\section*{Fourier series of sn and the harmonics of a softening Josephson resonator}

\paragraph{Statement.}
For $0<k<1$ and $k'=\sqrt{1-k^2}$, define
\begin{equation}
F(\theta,k)=\int_0^\theta\frac{d\theta'}{\sqrt{1-k^2\sin^2\theta'}},\qquad
\operatorname{sn}\bigl(F(\theta,k),k\bigr)=\sin\theta,
\end{equation}
with the complete elliptic integrals $Q=F(\pi/2,k)$, $Q'=F(\pi/2,k')$ and nome $q=e^{-\pi Q'/Q}$. For real $u$,
\begin{equation}\label{eq:series}
\operatorname{sn}(u,k)=\frac{2\pi}{kQ}\sum_{n=0}^{\infty}\frac{q^{n+1/2}}{1-q^{2n+1}}\sin\frac{(2n+1)\pi u}{2Q},
\end{equation}
and as $k\to0$,
\begin{equation}\label{eq:nome}
q=\frac{k^2}{16}+8\left(\frac{k^2}{16}\right)^2+O(k^6).
\end{equation}

\paragraph{One-mode model.}
A junction with critical current $I_c$ and capacitance $C$ has a classical phase $\phi$ and voltage $\hbar\dot\phi/2e$. The model takes the supercurrent as $I_c(\phi-\phi^3/6)$, without drive or loss:
\begin{equation}\label{eq:motion}
\ddot\phi+\omega_p^2\left(\phi-\frac{\phi^3}{6}\right)=0,\qquad \omega_p^2=\frac{2eI_c}{\hbar C}.
\end{equation}
For amplitude $0<A<\sqrt6$, with $\phi(0)=0$ and $\dot\phi(0)>0$,
\begin{equation}\label{eq:solution}
\phi=A\operatorname{sn}(\Omega t,k),\qquad k^2=\frac{A^2}{12-A^2},\qquad \Omega=\omega_p\sqrt{1-\frac{A^2}{12}}.
\end{equation}
Hence $\phi=\sum a_m\sin m\omega t$ over positive odd $m$, with
\begin{equation}\label{eq:harmonics}
\omega=\frac{\pi\Omega}{2Q},\qquad a_m=\frac{2\pi A}{kQ}\,\frac{q^{m/2}}{1-q^m}.
\end{equation}
The mode softens, $\omega<\omega_p$, because $\Omega<\omega_p$ and $Q>\pi/2$. To first order in the conductance $G$ of a parallel load, harmonic $m$ emits the power $P_m=\tfrac12G(\hbar m\omega a_m/2e)^2$, so
\begin{equation}
\frac{P_m}{P_1}=m^2q^{m-1}\left(\frac{1-q}{1-q^m}\right)^2.
\end{equation}

\paragraph{Proof of the series.}
We use the known properties that sn is elliptic with two simple poles per cell, that $\operatorname{sn}(u+2Q)=-\operatorname{sn}u$, and Jacobi's imaginary transformation $\operatorname{sn}(iv,k)=i\operatorname{sc}(v,k')$. Here $\operatorname{sc}(v,k')=\tan\theta$ for $v=F(\theta,k')$. This function has period $2Q'$ and behaves as $-1/[k(v-Q')]$ near $Q'$, where $dv/d\theta=1/k$. Thus sn has period $2iQ'$, residue $1/k$ at $iQ'$ and residue $-1/k$ at $2Q+iQ'$.

Write $\operatorname{sn}u=\sum_{m=-\infty}^{\infty}c_me^{im\pi u/2Q}$; the series converges because sn is smooth and $4Q$-periodic on the real axis. Integrate $e^{-im\pi u/2Q}\operatorname{sn}u$ counterclockwise around the rectangle with corners $-Q$, $3Q$, $3Q+2iQ'$, $-Q+2iQ'$. The vertical sides cancel, the bottom gives $4Qc_m$, and the top gives $-q^{-m}\,4Qc_m$. By the residue theorem,
\begin{equation}
4Qc_m\left(1-q^{-m}\right)=\frac{2\pi i}{k}\,q^{-m/2}\left[1-(-1)^m\right].
\end{equation}
Since sn is odd, $c_0=0$ and $c_{-m}=-c_m$. The other even coefficients vanish, and the sine coefficients $2ic_m$ for odd $m$ give \eqref{eq:series}.

At $u=Q$, where $\operatorname{sn}u=1$, the series becomes
\begin{equation}
\frac{kQ}{2\pi}=q^{1/2}\left[\frac1{1-q}-\frac{q}{1-q^3}+\dots\right]=q^{1/2}\left[1+O(q^2)\right].
\end{equation}
Inserting $Q=\frac\pi2[1+k^2/4+O(k^4)]$ and squaring gives \eqref{eq:nome}.

\paragraph{Solution of the model.}
Energy conservation in \eqref{eq:motion} reads
\begin{equation}
\dot\phi^2=\omega_p^2\left[A^2-\phi^2-\frac{A^4-\phi^4}{12}\right].
\end{equation}
With $\phi=A\sin\theta$ this becomes $\dot\theta^2=\Omega^2(1-k^2\sin^2\theta)$, so $\Omega t=F(\theta,k)$, which proves \eqref{eq:solution}. Integrating the Fourier coefficient by parts over a quarter period gives, for odd $m$ and without reference to the poles,
\begin{equation}\label{eq:direct}
a_m=\frac{4A}{m\pi}\int_0^{\pi/2}\cos\theta\,\cos\frac{m\pi F(\theta,k)}{2Q}\,d\theta.
\end{equation}

\paragraph{Numbers and comparison.}
Assume $I_c=500$~nA and $C=1$~pF, and take $A=1.2$~rad. The model's frequency falls from $\omega_p/2\pi=6.20$~GHz to $\omega/2\pi=5.61$~GHz. Here $k^2=0.1364$ and $q=0.009162$; the two terms of \eqref{eq:nome} give $0.009104$. The general series and the quadrature of the motion agree:

\begin{center}
\begin{tabular}{cccc}
$m$ & $a_m$ from \eqref{eq:harmonics} (mrad) & $a_m$ from \eqref{eq:direct} (mrad) & $P_m/P_1$ (dB)\\
\hline
1 & $1210.9$ & $1210.9$ & $0$\\
3 & $10.992$ & $10.992$ & $-31.3$\\
5 & $0.10071$ & $0.10071$ & $-67.6$
\end{tabular}
\end{center}

As $A\to0$, the series gives $a_3/a_1=q/(1+q+q^2)\sim A^2/192$. Balancing the $\sin3\omega t$ terms of \eqref{eq:motion} at leading order gives $-8a_3+a_1^3/24=0$ with $a_1\sim A$, and hence the same ratio.

Up to what amplitude does the leading order describe the emitted harmonics? The plot shows $P_3/P_1$ and $P_5/P_1$, which depend on $A$ alone, from the full series and from the small-amplitude form $m^2(A^2/192)^{m-1}$. At $A=1.2$~rad this form is too low by $1.7$~dB for $m=3$ and by $3.4$~dB for $m=5$, and the gap widens rapidly as $A$ approaches the model's limit $\sqrt6$.

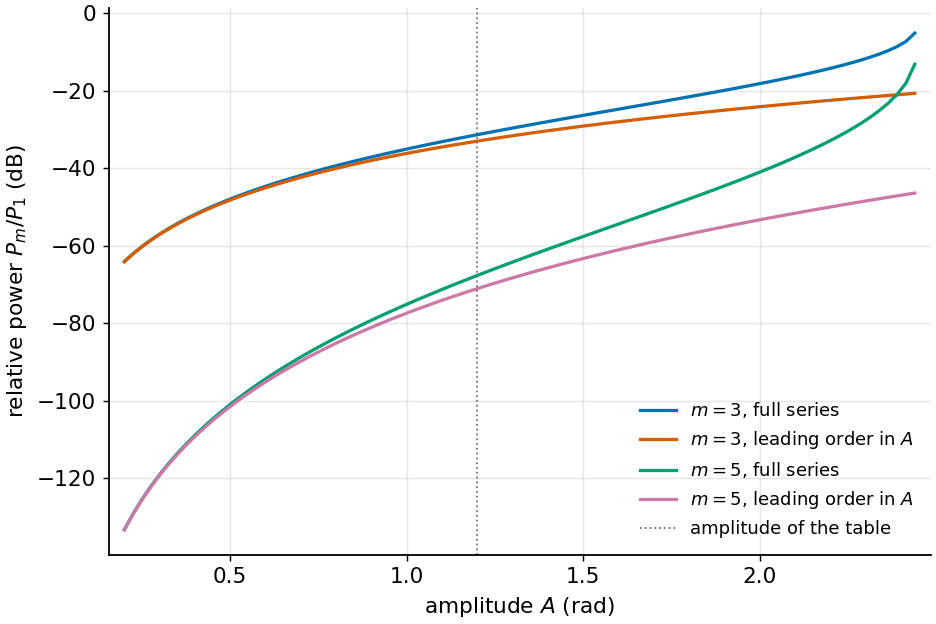

